# Pair relaxation and the ac frequency exponent

**Lecturer.** A small polaron of charge $q=\pm e$ sits on one of two sites, 1 and 2. Site 2 is displaced from site 1 by $\mathbf a$ and lies higher in energy by $\Delta$. These are my premises:

1. There are $N$ such pairs per volume. Each holds one polaron, and the pairs are independent.
2. The polaron moves by hops with rates $W_{12}$ (from 1 to 2) and $W_{21}$ (back). The rates follow the momentary site energies and obey detailed balance, $W_{12}/W_{21}=e^{-\Delta/kT}$.
3. The field acting on a pair is the macroscopic field $\mathbf E$, and it is weak enough for linear response.

Time dependence is $e^{-i\omega t}$, with $\omega$ the angular frequency, and $\chi$ is defined by $P=\varepsilon_0\chi E$.

**Student.** The field changes the rates as well as the populations. Don't you need a microscopic theory of how each rate responds?

**Lecturer.** Detailed balance is enough. Let $n_2$ be the probability of finding the polaron on site 2, so that $n_1=1-n_2$. Then

$$\dot n_2=W_{12}(1-n_2)-W_{21}n_2=-(W_{12}+W_{21})\,[\,n_2-f(\Delta)\,],$$

$$f(\Delta)=\frac{W_{12}}{W_{12}+W_{21}}=\frac{1}{1+e^{\Delta/kT}}.$$

The field replaces $\Delta$ by $\Delta-q\,\mathbf a\cdot\mathbf E(t)$. The square bracket vanishes without field, so it is already of first order. The prefactor can therefore be taken at zero field, and its own response enters in second order.

**Student.** So the relaxation rate is the sum of the two rates, not their mean?

**Lecturer.** Yes. An excess of $n_2$ over $f(\Delta)$ is removed both by fewer hops in and by more hops out:

$$\frac1\tau=W_{12}+W_{21}.$$

For the driving term I need

$$f'(\Delta)=-\frac{1}{4kT\cosh^2(\Delta/2kT)}.$$

With $\delta=n_2-f(\Delta)$ now measured from the zero-field value,

$$\tau\dot\delta=-\delta+\frac{q\,\mathbf a\cdot\mathbf E}{4kT\cosh^2(\Delta/2kT)},\qquad
\delta=\frac{1}{1-i\omega\tau}\,\frac{q\,\mathbf a\cdot\mathbf E}{4kT\cosh^2(\Delta/2kT)}.$$

The induced dipole is $q\mathbf a\,\delta$. Its component along the field carries $q^2a^2\cos^2\theta=e^2a^2\cos^2\theta$, where $\theta$ is the angle between $\mathbf a$ and $\mathbf E$. For random orientations $\langle\cos^2\theta\rangle=1/3$, and hence

$$\chi(\omega)=\frac{\chi_0}{1-i\omega\tau},\qquad
\chi_0=\frac{Ne^2a^2}{12\,\varepsilon_0kT\cosh^2(\Delta/2kT)}.$$

This is a Debye response.

**Student.** In a crystal the pairs may all point the same way. Then your one third is wrong.

**Lecturer.** Then $\cos^2\theta=1$ for a field along the pairs, which gives $3\chi_0$, and $\cos^2\theta=0$ for a field across them, which gives zero. The mean over three perpendicular axes is again $\chi_0$.

## From one pair to many separations

**Student.** A Debye response has one relaxation time. Where does a fractional power of frequency come from?

**Lecturer.** From a spread of relaxation times. The current density is $\dot P$, so the complex conductivity is $-i\omega\varepsilon_0\chi$, with real part

$$\sigma(\omega)=\varepsilon_0\chi_0\,\frac{\omega^2\tau}{1+\omega^2\tau^2}.$$

For one $\tau$ this rises as $\omega^2$ when $\omega\tau\ll1$ and is flat when $\omega\tau\gg1$. Now I let the separation $R$ vary. Detailed balance allows me to write $W_{12}=\Gamma e^{-\Delta/2kT}$ and $W_{21}=\Gamma e^{+\Delta/2kT}$, where $\Gamma=\sqrt{W_{12}W_{21}}$. Three further premises define the model:

4. $\Gamma=\nu_0\,e^{-2\alpha R}e^{-E_a/kT}$, with $\nu_0$, $\alpha$ and $E_a$ independent of $R$.
5. All pairs share the same $\Delta$.
6. Separations are random in space: the density of pairs with separation between $R$ and $R+dR$ is $4\pi gR^2\,dR$, with constant $g$ and random orientation.

Adding the two rates gives

$$\tau=\tau_0\,e^{2\alpha R+E_a/kT},\qquad \tau_0=\frac{1}{2\nu_0\cosh(\Delta/2kT)}.$$

**Student.** Premise 6 can't hold for all $R$. The number of pairs would be infinite.

**Lecturer.** Let it hold up to some $R_{\max}$, and let us see what the cut-off does. Summing the pair contributions, with $a=R$ in each,

$$\sigma(\omega)=\frac{\pi g e^2}{3kT\cosh^2(\Delta/2kT)}\int_0^{R_{\max}}R^4\,\frac{\omega^2\tau}{1+\omega^2\tau^2}\,dR.$$

Define

$$L=\ln\frac{1}{\omega\tau_0}-\frac{E_a}{kT},\qquad y=2\alpha R-L.$$

Then $\omega\tau=e^{y}$, and the frequency factor becomes $\omega/(2\cosh y)$. With $R=(L+y)/2\alpha$,

$$\sigma(\omega)=\frac{\pi g e^2\,\omega}{3kT\cosh^2(\Delta/2kT)\,(2\alpha)^5}\,I(L),\qquad
I(L)=\int_{-L}^{y_{\max}}\frac{(L+y)^4}{2\cosh y}\,dy.$$

Since $1/(2\cosh y)<e^{-y}$, the part beyond $y_{\max}$ is smaller than $\int_{y_{\max}}^\infty(L+y)^4e^{-y}dy$. This tends to zero as $y_{\max}$ grows, and I take that limit.

**Student.** And now you will replace the integrand by its value at $y=0$ and hope?

**Lecturer.** No, I'll do the integral. First I extend the lower limit to $-\infty$. With $z=-y$, this adds less than

$$\int_L^\infty(z-L)^4e^{-z}dz=24\,e^{-L}.$$

The same bound holds for the change in $dI/dL$, because $4\int_L^\infty(z-L)^3e^{-z}dz=24\,e^{-L}$. For $L\gg1$ I drop both. The moments of $1/(2\cosh y)$ follow from the standard integral

$$\int_{-\infty}^{\infty}\frac{e^{ky}}{2\cosh y}dy=\int_0^\infty\frac{x^k}{1+x^2}dx=\frac{\pi}{2\cos(\pi k/2)},\qquad |k|<1.$$

Expanding both sides in $k$ gives the moments of order 0, 2 and 4 as $\pi/2$, $\pi^3/8$ and $5\pi^5/32$. The odd ones vanish. Therefore

$$I(L)=\frac{\pi}{2}\left[L^4+\frac{3\pi^2}{2}L^2+\frac{5\pi^4}{16}\right].$$

**Student.** That isn't a power of $\omega$. It is $\omega$ times a polynomial in a logarithm.

**Lecturer.** Right, so $\sigma\sim\omega^s$ has to be read locally: $s$ is the slope $d\ln\sigma/d\ln\omega$. Since $dL/d\ln\omega=-1$,

$$s=1-\frac{d\ln I}{dL}=1-\frac{4L^3+3\pi^2L}{L^4+\tfrac32\pi^2L^2+\tfrac5{16}\pi^4}
=1-\frac4L+\frac{3\pi^2}{L^3}+\dots$$

To leading order in $1/L$,

$$\boxed{\,s=1-\frac{4}{\ln\dfrac{1}{\omega\tau_0}-\dfrac{E_a}{kT}}\,}$$

**Student.** Where does the 4 come from physically?

**Lecturer.** Two powers of $R$ come from the squared dipole and two from the shell $4\pi R^2dR$. The factor $1/(2\cosh y)$ is centred on $\omega\tau=1$, that is, on

$$R_\omega=\frac{L}{2\alpha}.$$

Raising $\omega$ moves this centre to shorter separations. The fourth power of $R_\omega$ then falls, which lowers the slope below 1.

**Student.** And cooling?

**Lecturer.** Keep $\omega$, $\nu_0$, $E_a$ and $\Delta$ fixed, and remember that $\tau_0$ contains $\Delta/kT$. Then

$$\frac{dL}{d(1/kT)}=-E_a+\frac{\Delta}{2}\tanh\frac{\Delta}{2kT}.$$

This is negative if $E_a>|\Delta|/2$, which is the condition that both hops be activated. Cooling therefore reduces $L$, and with it the leading-order $s$.

## Why a regular lattice is different

**Student.** Now I object to the whole picture. Any lattice can be cut into pairs. By your argument every hopping conductor should disperse.

**Lecturer.** Cutting it removes the hops that carry the polaron onward. Take independent polarons, $N$ per volume, on a Bravais lattice with equal site energies. Let the rate $W(\mathbf d)$ depend on the displacement $\mathbf d$ alone. Detailed balance without field gives $W(\mathbf d)=W(-\mathbf d)$. With field, the ratio of forward to backward rate is $e^{q\mathbf d\cdot\mathbf E/kT}$, so to first order their difference is $W(\mathbf d)\,q\,\mathbf d\cdot\mathbf E/kT$.

A uniform occupation stays uniform, because every site gains as much as it loses. No population has to build up, so the current follows the field at once. Pairing $\mathbf d$ with $-\mathbf d$ in the sum, and writing $d_E$ for the component along the field,

$$\sigma=\frac{Ne^2}{2kT}\sum_{\mathbf d}d_E^{\,2}\,W(\mathbf d).$$

There is no $\omega$ in it.

**Student.** So equivalent sites mean no dispersion?

**Lecturer.** Not if "equivalent" merely means related by some symmetry. Consider a chain along the field with equal spacing $b$ and equal site energies, but with alternating rates $A$ and $B$. Inversion about the centre of any bond exchanges the two sites at its ends, so all sites are equivalent in that sense. Let $h=qbE/kT$, and let $n_1=1+m/2$ and $n_2=1-m/2$ be the sublattice occupations relative to their mean. The flows to the right across the two kinds of bond are

$$J_A=A(m+h),\qquad J_B=B(-m+h).$$

Site 1 gains $J_B$ and loses $J_A$, while site 2 does the opposite. Hence

$$\dot m=2(J_B-J_A)=-2(A+B)m-2(A-B)h,\qquad m=-\frac{2(A-B)h}{2(A+B)-i\omega}.$$

The mean flow $(J_A+J_B)/2=W_{\rm eff}h$ gives the complex conductivity $Ne^2b^2W_{\rm eff}/kT$, with

$$W_{\rm eff}(\omega)=\frac12\left[A+B-\frac{2(A-B)^2}{2(A+B)-i\omega}\right].$$

For $A=B$ the frequency drops out. For $B=0$,

$$W_{\rm eff}=\frac14\,\frac{-i\omega}{1-i\omega\tau},\qquad \tau=\frac1{2A},$$

which is the aligned pair with $\Delta=0$. For $A\ne B$ there is dispersion. What removes it on the Bravais lattice is the equality of rates under every lattice translation.

## Ti³⁺ near an oxygen vacancy in rutile

**Student.** Then put in numbers. In rutile, one titanium site is carried to another by the lattice vector along $c$. Why isn't that your dispersionless case?

**Lecturer.** Because a vacancy breaks the translation symmetry. As a model, I assume that it confines one electron, the Ti³⁺ polaron, to two titanium sites separated by $c=$ 2.95889 Å (compiled value, Burdett 1987). The temperature is 295 K. The other parameters are assumed:

| Assumed quantity | Value |
|---|---|
| density of pairs $N$ | 10¹⁹ cm⁻³ |
| energy difference $\Delta$ | 0.05 eV |
| activation energy $E_a$ | 0.10 eV |
| prefactor $\nu_0$ | 10¹³ s⁻¹ |
| decay length $1/\alpha$ | 2 Å |

The directional mean of the strength is $\chi_0=$ 0.0224. With all pairs along $c$, the strength is 0.0671 for a field along $c$ and zero across it. The relaxation time is $\tau=$ 32.3 ps, so the loss $\chi''$ peaks at $1/(2\pi\tau)=$ 4.92 GHz.

**Student.** And the exponent?

**Lecturer.** For that I change one premise: the vacancies now leave partner sites at random separations and orientations, as in premise 6, with the other parameters kept. At a frequency $\omega/2\pi$ of 1000 Hz,

- $\tau_0=$ 32.8 fs and $E_a/kT=$ 3.93;
- $L=$ 18.4, so the centre of the active separations is $R_\omega=$ 18.4 Å, more than six times $c$;
- $s=1-4/L=$ 0.782.

**Student.** How much did you lose by stopping at leading order?

**Lecturer.** The full polynomial gives $s=$ 0.787, which differs by less than one hundredth. In this model, then, random pairs give a conductivity that rises with a local exponent of 0.79 at 1000 Hz, while pairs of the single separation $c$ give one Debye peak.

The plot below shows the local exponent $s$ for random pairs against frequency, with $T=$ 295 K, $\Delta=$ 0.05 eV, $E_a=$ 0.10 eV and $\nu_0=$ 10¹³ s⁻¹ held fixed. Both curves fall as the frequency rises, so no single power law holds over the whole range. The leading-order form stays close to the full polynomial at low frequency and drops increasingly below it as $L$ shrinks.

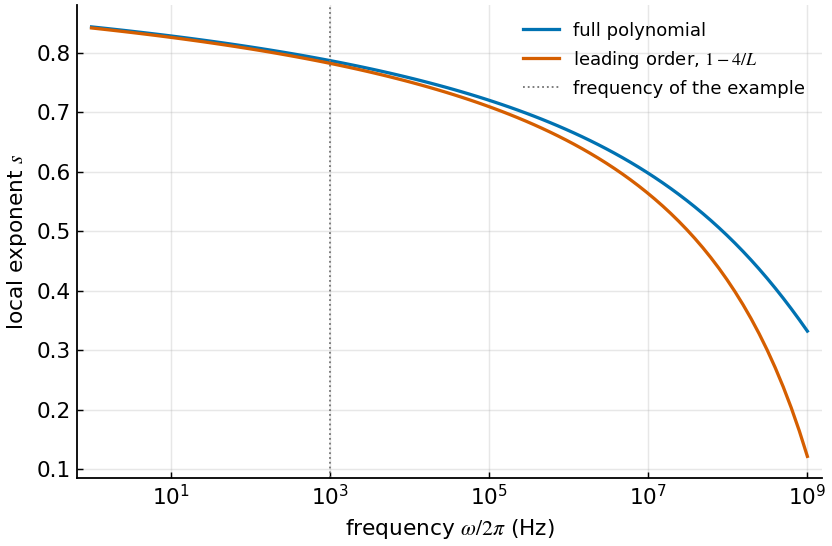

